# When is a photoelectron free?

A common claim: once a photon carries a hundred times the ionisation energy $I$, the ejected electron is practically free, and ignoring the pull of the nucleus costs about one per cent. The map tests this for a single electron in the 1s state of a nucleus of charge $Z$. Here $S$ is the non-relativistic dipole cross section with the nuclear pull included, divided by the Born power law, the high-energy limit for a free outgoing electron. The claim requires $S\approx0.99$ on the dashed orange line.

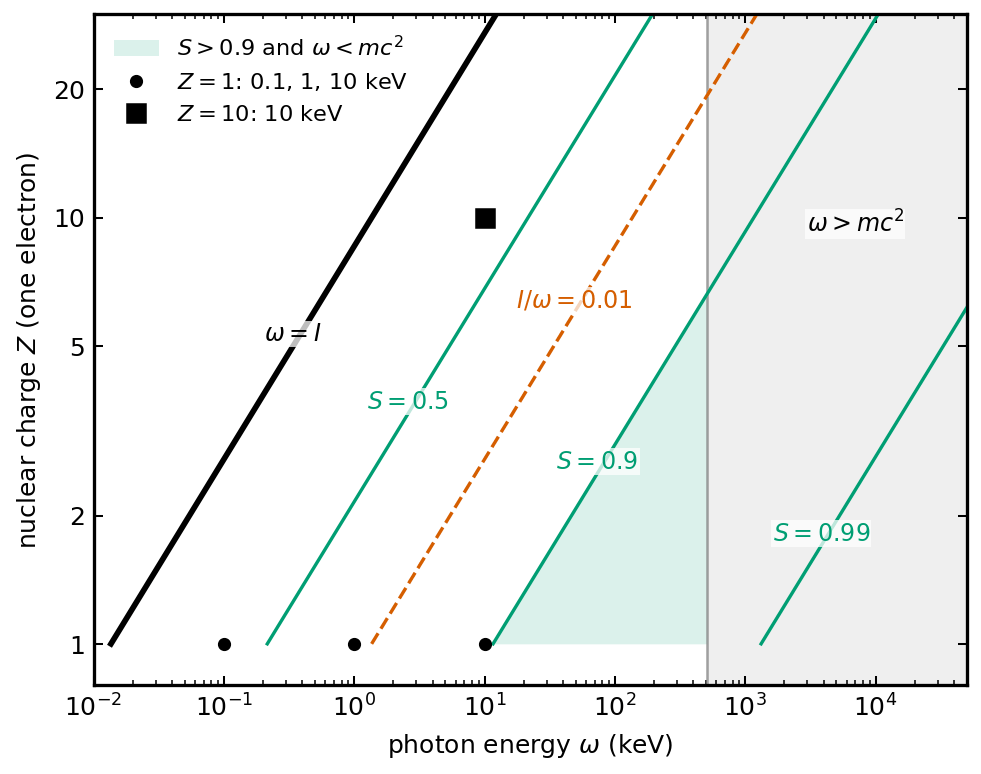

**The orange line.** Find the two green lines that enclose it. Both belong to errors far above one per cent, and the orange line keeps its place between them at every $Z$. Since $I\propto Z^2$, each sloping line marks a fixed $\omega/I$, and $S$ depends on that ratio alone.

**The green spacing.** Along the bottom, at $Z=1$, go from $S=0.9$ to $S=0.99$. The shortfall $1-S$ becomes ten times smaller, while the photon energy rises from about 12 keV to about 1300 keV, roughly a hundredfold. So the shortfall falls as $\sqrt{I/\omega}$, not as $I/\omega$. The reason is that a faster electron has a shorter wavelength, and the absorption is decided correspondingly closer to the nucleus, where the pull is stronger. Extra speed is partly offset by extra attraction.

**The grey edge.** At the electron's rest energy, $mc^2=511$ keV, a non-relativistic formula has already lost its validity; corrections grow well before that. The $S=0.99$ line lies wholly beyond this edge, even for hydrogen.

**The tip of the shaded wedge.** Its height is the largest charge for which even $S=0.9$ is reached before the edge. One-electron neon, $Z=10$, misses out: it needs $10^2\times12$ keV $\approx1200$ keV.

The safer test is therefore whether $\pi\sqrt{I/\omega}$ is small. On the orange line it is 0.31.